# Active-to-passive transition pressure of silicon in molecular flow

## Statement

A clean silicon surface at temperature $T_s$ faces O₂ of pressure $p$ and temperature $T_g$. For $p<p_c$ it stays free of oxide and is etched by 2Si + O₂ → 2SiO(g) (active oxidation). For $p>p_c$ solid SiO₂ can grow (passive oxidation). The boundary is

$$p_c=\frac{a}{2S}\left(\frac{m_{\mathrm{O_2}}T_g}{m_{\mathrm{SiO}}T_s}\right)^{1/2}p_{\mathrm{eq}}(T_s).\tag{1}$$

Here $S$ is the reactive sticking probability, $a$ the SiO evaporation coefficient, and $m$ a molecular mass. The pressure $p_{\mathrm{eq}}$ is that of SiO in the equilibrium ½Si(s) + ½SiO₂(s) ⇌ SiO(g), whose enthalpy per SiO molecule is $H$. Boltzmann's constant is $k$.

The premises are:

1. The gases are ideal, and molecules do not collide near the surface. The arriving O₂ is Maxwellian at $T_g$, and evaporated SiO does not return.
2. An arriving O₂ molecule delivers both atoms with probability $S$ and is otherwise reflected. Adsorbed oxygen leaves as SiO.
3. The adsorbed layer is in internal equilibrium at $T_s$, and the crystal fixes the chemical potential of silicon.
4. An arriving SiO molecule would condense with probability $a$. The quantities $a$, $S$ and $H$ are constants.

The table collects the limits proved below. In it $P$ is a constant pressure, $R^*$ the critical radius of an oxide island and $\ell$ a capillary length. The pressure $p_d$ is the threshold behind a duct of flow resistance $\rho$.

| Variable | Quantity | Small values | Large values | Crossover |
|---|---|---|---|---|
| $y=H/kT_s$ | $p_c/P$ | $y^{1/2}(1-y)$ | $y^{1/2}e^{-y}$ | $y=1/2$ |
| $\delta=p/p_c-1>0$ | $R^*/\ell$ | $1/\delta+1/2$ | $1/\ln\delta-1/(\delta\ln^2\delta)$ | $\delta=e-1$ |
| $\rho$ | $p_d/p_c$ | $1+(S-a)\rho$ | $(S/a)[1+(1/S-1/a)/\rho]$ | $\rho=(aS)^{-1/2}$ |

## Dimensional analysis

The six quantities $p_c$, $p_{\mathrm{eq}}$, $m_{\mathrm{O_2}}$, $m_{\mathrm{SiO}}$, $kT_g$ and $kT_s$ contain three independent dimensions: pressure, mass and energy. Buckingham's theorem leaves three ratios, so

$$p_c/p_{\mathrm{eq}}=f\!\left(m_{\mathrm{O_2}}/m_{\mathrm{SiO}},\,T_g/T_s,\,a,\,S\right).$$

A number flux built from one pressure, one mass and one energy is proportional to $p/(mkT)^{1/2}$. Equating two such fluxes therefore fixes the exponents of both ratios. The Maxwell distribution of the normal velocity $v$ supplies the constant:

$$J=\frac{p}{kT}\int_0^\infty v\left(\frac{m}{2\pi kT}\right)^{1/2}e^{-mv^2/2kT}\,dv=\frac{p}{(2\pi mkT)^{1/2}}.\tag{2}$$

## Proof of the threshold

Let $\mu_{\mathrm O}$ be the chemical potential of adsorbed oxygen. Its value $\mu_c$ at coexistence with the oxide obeys $\mu_{\mathrm{Si}}+2\mu_c=\mu_{\mathrm{SiO_2}}$. Define the activity $x=\exp[(\mu_{\mathrm O}-\mu_c)/kT_s]$. Forming one SiO₂ unit changes the Gibbs energy by $-2kT_s\ln x$, so bulk oxide grows for $x>1$ and decomposes for $x<1$.

SiO gas in equilibrium with the layer has chemical potential $\mu_{\mathrm{Si}}+\mu_{\mathrm O}$, and hence pressure $xp_{\mathrm{eq}}$. By detailed balance the layer emits the flux $axJ_{\mathrm{eq}}$, where $J_{\mathrm{eq}}$ is (2) for SiO at $p_{\mathrm{eq}}$ and $T_s$. By premise 3 the emission is the same when the SiO gas is absent. The largest emission from a surface stable against oxide is thus $aJ_{\mathrm{eq}}$.

Each reacting O₂ molecule yields two SiO molecules. With $J_{\mathrm{O_2}}$ given by (2) at $p$ and $T_g$, the steady state of the oxide-free surface obeys

$$2SJ_{\mathrm{O_2}}=axJ_{\mathrm{eq}}.\tag{3}$$

Setting $x=1$ gives (1), and (3) then reads $x=p/p_c$.

Under these premises $p_c$ is a pure power law in $a$, $S$ and $T_g$, with exponents 1, −1 and 1/2, so these parameters produce no crossover. The critical O₂ flux $aJ_{\mathrm{eq}}/2S$ is independent of $T_g$.

## Low and high pressure

Below threshold each SiO molecule removes one silicon atom. For an atomic density $N$ the surface recedes at the speed

$$u=u_c\,p/p_c,\qquad u_c=aJ_{\mathrm{eq}}/N.$$

The limiting speed $u_c$ is independent of $S$.

Above threshold, consider one circular oxide island of radius $R$ that leaves $x$ unchanged. It holds $n$ oxygen atoms per unit area, and its excess energy over bulk oxide is taken to be an edge energy $\gamma$ per unit length. Its Gibbs energy is

$$G=2\pi R\gamma-\pi R^2nkT_s\ln x.$$

For $x\le1$, $G$ rises with $R$, so islands of every size tend to shrink. For $x>1$, $dG/dR=0$ locates a maximum:

$$R^*=\frac{\ell}{\ln x},\qquad \frac{G^*}{kT_s}=\frac{B}{\ln x},\qquad \ell=\frac{\gamma}{nkT_s},\qquad B=\pi n\ell^2.\tag{4}$$

Islands larger than $R^*$ lower $G$ by growing. Put $x=1+\delta$. The expansions $\ln x=\delta-\delta^2/2+\dots$ and $\ln x=\ln\delta+1/\delta+\dots$ give the two limits in the table. Radius and barrier diverge as $1/\delta$ at threshold and fall logarithmically far above it. We place the crossover at $R^*=\ell$, where $\delta=e-1$.

The critical island holds $B/\ln^2x$ oxygen atoms, so treating it as a continuum requires $\ln x\ll B^{1/2}$.

## Low and high surface temperature

For constant $H$, and with the volumes of the solids neglected, the Clausius–Clapeyron equation gives $p_{\mathrm{eq}}=p_\infty e^{-y}$ with $p_\infty$ constant. Equation (1) becomes

$$p_c=Py^{1/2}e^{-y},\qquad P=\frac{a\,p_\infty}{2S}\left(\frac{m_{\mathrm{O_2}}kT_g}{m_{\mathrm{SiO}}H}\right)^{1/2}.\tag{5}$$

For small $y$, expanding the exponential gives $Py^{1/2}(1-y)$. The apparent activation energy is

$$E=-\frac{d\ln p_c}{d(1/kT_s)}=H-\tfrac12kT_s.$$

It vanishes at the crossover $y=1/2$, where (5) has its maximum. For large $y$ it approaches $H$, with relative correction $-1/(2y)$. The local temperature scale for a factor $e$ in $p_c$ is $\Delta T=(d\ln p_c/dT_s)^{-1}=T_s/(y-\tfrac12)$.

At a given pressure, the transition temperature on the branch $y>1/2$ solves $y=\Lambda+\tfrac12\ln y$, where $\Lambda=\ln(P/p)$. For large $\Lambda$, two iterations from $y=\Lambda$ give

$$\frac{H}{kT_s}=\Lambda+\tfrac12\ln\Lambda+\frac{\ln\Lambda}{4\Lambda}+\dots\tag{6}$$

The transition temperature therefore depends logarithmically on $p$ and on $a/S$.

## Open and confined surfaces

Now let molecules return. The sample closes one end of a duct of constant cross-section whose walls reflect both gases diffusely without reaction. A molecule entering either end passes through with probability $w$ and otherwise comes back. We take the fluxes as uniform over the sample, keep $a$ and $S$ for every arrival, and define $\rho=(1-w)/w$.

The O₂ flux $\Gamma_1$ arriving at the sample and the SiO flux $\Gamma_2$ leaving it obey

$$\Gamma_1=wJ_{\mathrm{O_2}}+(1-w)(1-S)\Gamma_1,\qquad \Gamma_2=axJ_{\mathrm{eq}}+(1-w)(1-a)\Gamma_2.$$

The O₂ consumed is $S\Gamma_1=SJ_{\mathrm{O_2}}/(1+S\rho)$, and the SiO escaping is $w\Gamma_2=axJ_{\mathrm{eq}}/(1+a\rho)$. The balance $2S\Gamma_1=w\Gamma_2$ at $x=1$ gives

$$p_d=p_c\,\frac{1+S\rho}{1+a\rho}.\tag{7}$$

Expanding in $\rho$ and in $1/\rho$ gives the last row of the table. Oxygen supply passes from reaction control to transport control at $S\rho=1$, and SiO removal does so at $a\rho=1$. When both products are large, $a$ and $S$ cancel from $p_d$. At $\rho=(aS)^{-1/2}$, (7) equals $p_c(S/a)^{1/2}$, the geometric mean of its two limits.

## Numbers for a model of Si(100)

The sample is at 900 °C (1173 K) in an ultrahigh-vacuum chamber, with O₂ admitted at 300 K. The masses are 32 amu for O₂ and 44 amu for SiO. The following parameters are assumed, so the results are those of the model:

- Kinetics: $a$ = 0.05 and $S$ = 0.1.
- Equilibrium: $p_{\mathrm{eq}}$ = 0.02 Pa at this temperature and $H$ = 3.5 eV.
- Solid and islands: $N$ = 5 × 10²² cm⁻³, $n$ = 10 nm⁻² and $\gamma$ = 1 eV/nm.
- Transport: $w$ = 0.1, an O₂ collision diameter $\sigma$ = 0.35 nm and a flight length $L$ = 0.1 m.

**Threshold.** The square root in (1) is 0.431, and $p_c$ = 0.00216 Pa. The critical O₂ flux is 5.80 × 10¹⁵ cm⁻² s⁻¹, and $u_c$ = 0.232 nm/s.

**Islands.** Here $\ell$ = 0.989 nm and $B$ = 30.7. At $p=2p_c$, (4) gives $R^*$ = 1.43 nm and $G^*/kT_s$ = 44.3.

**Temperature.** The value $y$ = 34.6 lies on the large-$y$ branch, with $E$ = 3.45 eV and $\Delta T$ = 34.4 K. At $p=p_c$, $\Lambda$ = 32.8. One, two and three terms of (6) give 1236.4 K, 1174.0 K and 1173.1 K for the transition temperature.

**Confinement.** The duct raises the threshold by a factor of 1.31. The crossover lies at $w$ = 0.0660, and the limit $w\to0$ gives 0.00431 Pa.

**Molecular flow.** Premise 1 requires the hard-sphere mean free path $\lambda=kT_g/(\sqrt2\,\pi\sigma^2p)$ of O₂ to be much larger than $L$. At $p_c$ the ratio $\lambda/L$ is 35.3, which meets this condition. The ratio falls to 1 at 0.0761 Pa, a pressure that the boundary (5) reaches at $T_s$ = 1310 K.

The boundary (5) is plotted against $T_s$ for $a$ = 0.05, $S$ = 0.1, $H$ = 3.5 eV and $T_g$ = 300 K, together with the limit $w\to0$ of (7), which lies higher by the factor $S/a$ = 2.0. Below each curve the corresponding surface is etched, and above it oxide can grow. Premise 1 holds only well below the horizontal line $\lambda=L$, so the molecular-flow result loses its validity toward the hot end of the plot.

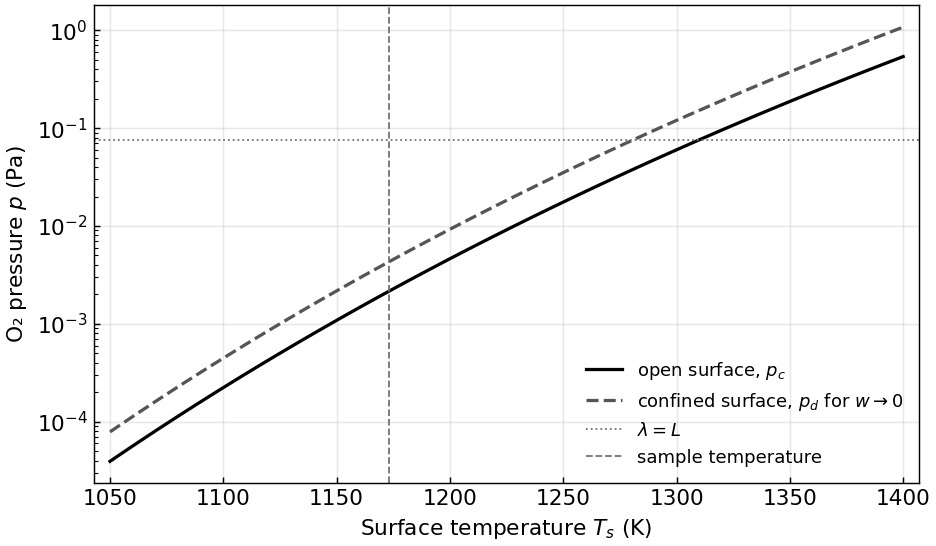

